# Current crowding where a thin trace feeds a solder bump

A bump fed from one side by a thin trace carries its highest current density at the edge where the trace arrives. For a trace of sheet resistance $R_s$ that feeds an equipotential bump of length $L$ through an interface layer of specific resistance $r_c$, the ratio of peak to mean density is

$$
\frac{J_{\text{peak}}}{J_{\text{mean}}}=\frac{L}{L_T}\coth\frac{L}{L_T},\qquad L_T=\sqrt{\frac{r_c}{R_s}} .
$$

The length $L_T$ is called the transfer length. The ratio matters for electromigration because the force on an ion has magnitude $|Z^*|e\rho_i J$, with effective charge number $Z^*$ and local resistivity $\rho_i$. In an interface layer with uniform $Z^*$ and $\rho_i$, the force at the entry edge therefore exceeds its mean by the same ratio.

## Geometry and conventions

The trace has width $w$ and runs along $x$. It lies on the interface layer from the entry edge $x=0$ to the far edge $x=L$, where it ends. The contact covers the full width of the trace, and nothing varies across that width.

- $I(x)$ is the current in the trace, positive towards increasing $x$. The feed current is $I(0)=I_0$, and $I(L)=0$.
- $V(x)$ is the potential of the trace relative to the bump.
- $J(x)$ is the current density through the interface layer, positive from trace to bump.
- $R_s$ is in ohms per square, and $r_c$ is in ohms times area.

All the feed current crosses the interface, so the mean density is $J_{\text{mean}}=I_0/(wL)$. Reversing the current changes the sign of $I$, $V$ and $J$ together and leaves the ratio unchanged.

Three dimensionless quantities shorten the algebra:

$$
s=\frac{x}{L},\qquad u=\frac{L}{L_T},\qquad f(s)=\frac{J}{J_{\text{mean}}} .
$$

The crowding factor is the largest value of $f$.

## Route 1: local circuit laws

**Step 1. Balance a slice.** A slice of trace of length $dx$ has series resistance $R_s\,dx/w$. The interface below it has area $w\,dx$ and passes the current $J\,w\,dx$, with $J=V/r_c$. Ohm's law along the slice and conservation of charge give

$$
\frac{dV}{dx}=-\frac{R_s}{w}I,\qquad \frac{dI}{dx}=-wJ=-\frac{w}{r_c}V .
$$

**Step 2. Eliminate the current.** Differentiating the first equation and inserting the second gives

$$
\frac{d^2V}{dx^2}=\frac{R_s}{r_c}V=\frac{V}{L_T^2}.
$$

**Step 3. Apply the end conditions.** Since $I(L)=0$, the slope of $V$ vanishes at $x=L$. The solutions with this property are $V=A\cosh[(L-x)/L_T]$. The current that belongs to them is

$$
I(x)=-\frac{w}{R_s}\frac{dV}{dx}=\frac{wA}{R_sL_T}\sinh\frac{L-x}{L_T}.
$$

The condition $I(0)=I_0$ fixes $A=I_0R_sL_T/[w\sinh(L/L_T)]$.

**Step 4. Find the density.** Dividing $V$ by $r_c$ and using $R_s/r_c=1/L_T^2$ gives

$$
J(x)=\frac{I_0}{wL_T}\,\frac{\cosh[(L-x)/L_T]}{\sinh(L/L_T)} .
$$

The hyperbolic cosine falls as $x$ goes from $0$ to $L$, so the peak is at the entry edge:

$$
J_{\text{peak}}=J(0)=\frac{I_0}{wL_T}\coth\frac{L}{L_T}.
$$

Division by $J_{\text{mean}}=I_0/(wL)$ gives the crowding factor $u\coth u$.

## Route 2: least dissipated power

This route solves no differential equation. It uses Thomson's principle: in a network of linear resistances fed with a fixed total current, the actual currents are those that minimise the dissipated power among all currents that conserve charge.

**Step 1. Write every admissible distribution.** A density with finite dissipation has a cosine series on $0\le s\le1$. Its mean is fixed by the feed current, so

$$
f(s)=1+\sum_{n=1}^{\infty}a_n\cos n\pi s .
$$

Conservation of charge gives $d(I/I_0)/ds=-f$. Integration from $s=0$, where $I=I_0$, yields

$$
\frac{I}{I_0}=1-s-\sum_{n=1}^{\infty}\frac{a_n}{n\pi}\sin n\pi s .
$$

This vanishes at $s=1$ for any choice of the $a_n$. The coefficients are therefore free.

**Step 2. Write the power.** The trace and the interface dissipate

$$
P=\int_0^L\frac{R_s}{w}I^2\,dx+\int_0^L r_c\,w\,J^2\,dx
=\frac{I_0^2R_sL}{w}\,p,
$$

$$
p=\int_0^1\left(\frac{I}{I_0}\right)^2ds+\frac{1}{u^2}\int_0^1f^2\,ds .
$$

The factor $1/u^2$ is $r_c/(R_sL^2)$.

**Step 3. Do the integrals.** The needed values are

$$
\int_0^1(1-s)^2ds=\frac13,\qquad \int_0^1(1-s)\sin n\pi s\,ds=\frac1{n\pi}.
$$

Sines of different $n$ are orthogonal on this interval, as are the cosines, and each square integrates to $\tfrac12$. Hence

$$
p=\frac13+\frac1{u^2}+\sum_{n=1}^{\infty}\left[-\frac{2a_n}{n^2\pi^2}+\frac{a_n^2}{2}\left(\frac1{n^2\pi^2}+\frac1{u^2}\right)\right].
$$

**Step 4. Minimise.** Each coefficient appears in its own upward parabola, so the minimum is found term by term:

$$
a_n\left(\frac1{n^2\pi^2}+\frac1{u^2}\right)=\frac{2}{n^2\pi^2}
\quad\Longrightarrow\quad
a_n=\frac{2u^2}{u^2+n^2\pi^2}.
$$

**Step 5. Locate and sum the peak.** Every $a_n$ is positive and no cosine exceeds 1, so $f$ is largest at $s=0$, where all the cosines equal 1. Since $a_n<2u^2/(n^2\pi^2)$, the series converges uniformly and gives the edge value

$$
f(0)=1+\sum_{n=1}^{\infty}\frac{2u^2}{u^2+n^2\pi^2}.
$$

Euler's product for the hyperbolic sine supplies the sum:

$$
\sinh u=u\prod_{n=1}^{\infty}\left(1+\frac{u^2}{n^2\pi^2}\right).
$$

Taking the logarithm, differentiating with respect to $u$ and multiplying by $u$ gives

$$
u\coth u=1+\sum_{n=1}^{\infty}\frac{2u^2}{u^2+n^2\pi^2}.
$$

The right side is $f(0)$, so the crowding factor is again $u\coth u$.

## The two routes agree along the whole contact

Route 1 gives $f=u\cosh[u(1-s)]/\sinh u$. This function obeys $f''=u^2f$, $f'(0)=-u^2$ and $f'(1)=0$. Let $c_n=2\int_0^1f\cos n\pi s\,ds$ be its cosine coefficients. Replacing $f$ by $f''/u^2$ and integrating by parts twice gives

$$
c_n=2-\frac{n^2\pi^2}{u^2}c_n
\quad\Longrightarrow\quad
c_n=\frac{2u^2}{u^2+n^2\pi^2}=a_n .
$$

The profiles therefore coincide at every $x$.

## Worked example

Take a model metal trace 1 µm thick and 100 µm wide that feeds a model solder bump of length 100 µm with 0.2 A. The trace resistivity is assumed to be 0.03 Ω µm, and the specific resistance of the interface layer is assumed to be 10 Ω µm². The results below belong to this model.

1. The sheet resistance is resistivity divided by thickness: $R_s$ = 0.0300 Ω per square.
2. The transfer length is $L_T$ = 18.3 µm.
3. The ratio of lengths is $u$ = 5.48, and the crowding factor is 5.48.
4. The mean density is 20 A/mm², and the peak density is 110 A/mm².

The trace current at $x=L_T$ is $I_0\sinh(u-1)/\sinh u$. The first transfer length of the contact therefore passes 63.2 % of the feed current.

Changing the bump length at fixed current, width, $R_s$ and $r_c$ gives the following values.

| $L$ (µm) | $L/L_T$ | Crowding factor | Mean density (A/mm²) | Peak density (A/mm²) |
|---|---|---|---|---|
| 10 | 0.548 | 1.10 | 200 | 220 |
| 25 | 1.37 | 1.56 | 80 | 125 |
| 50 | 2.74 | 2.76 | 40 | 110 |
| 100 | 5.48 | 5.48 | 20 | 110 |

## What the formula says about design

**Short contact.** As $u\to0$, $u\coth u=1+u^2/3+\dots$, so the density becomes uniform.

**Long contact.** As $u\to\infty$, $\coth u\to1$. The ratio of the crowding factor to $L/L_T$ approaches 1, and the peak density approaches the floor $I_0/(wL_T)$. This floor does not contain $L$, so a longer bump lowers the mean density without lowering the peak below the floor. In the model above, the peak lies 0.0035 % above it.

Bump length $L$ is varied in the plot of peak and mean density, with the model's feed current of 0.2 A, trace width of 100 µm, $R_s$ = 0.0300 Ω per square and $r_c$ = 10 Ω µm² held fixed. The two densities nearly coincide when $L$ is much shorter than $L_T$. Beyond $L_T$ they separate: the peak levels off at the floor of 110 A/mm², while the mean keeps falling.

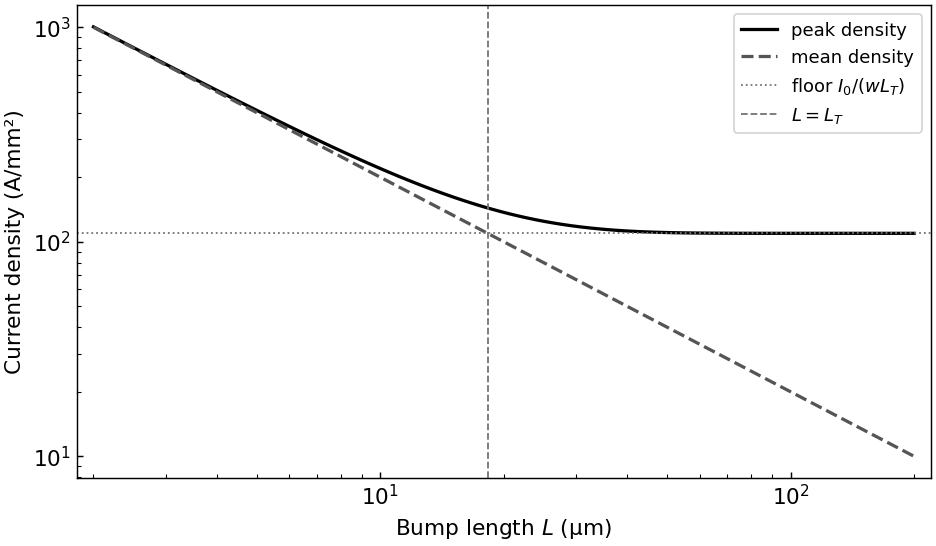

**Thicker trace.** At fixed resistivity, doubling the thickness halves $R_s$ and multiplies $L_T$ by $\sqrt2$. In the model, the crowding factor drops from 5.48 to 3.88. The mean density is unchanged, so the peak density drops in the same proportion.

**Choosing the interface for a target.** The crowding factor rises with $u$, since

$$
\frac{d}{du}(u\coth u)=\frac{\sinh 2u-2u}{2\sinh^2u}>0 .
$$

A target above 1 therefore fixes one value of $u$. A factor of 3 requires $u$ = 2.98. For the model trace and bump, $r_c=R_sL^2/u^2$ then gives 33.7 Ω µm².

## What each route assumes

Both routes share these premises:

- The current is steady, and the trace and interface are ohmic, with $R_s$ and $r_c$ independent of position and current.
- The bump is an equipotential.
- The trace ends at $x=L$, and current and potential are uniform across its width.
- The potential is uniform through the trace thickness $t$.

The last premise can be checked for consistency. If the lateral current is uniform through the thickness, the vertical density grows linearly from zero at the free face to $J$ at the interface. For trace resistivity $\rho$, the vertical voltage drop is then $\rho tJ/2$. Its ratio to the interface drop $r_cJ$ is $\tfrac12(t/L_T)^2$, which is 0.0015 in the model.

**Route 1 additionally uses** Ohm's law slice by slice, with a potential that can be differentiated twice. The end conditions select the solution.

**Route 2 additionally uses** Thomson's principle, which requires linear resistances and a fixed feed current. It also uses finite dissipation, which permits the cosine series, and Euler's product, which sums it. The end conditions are built into the trial currents, and the minimum takes the place of Ohm's law along the trace.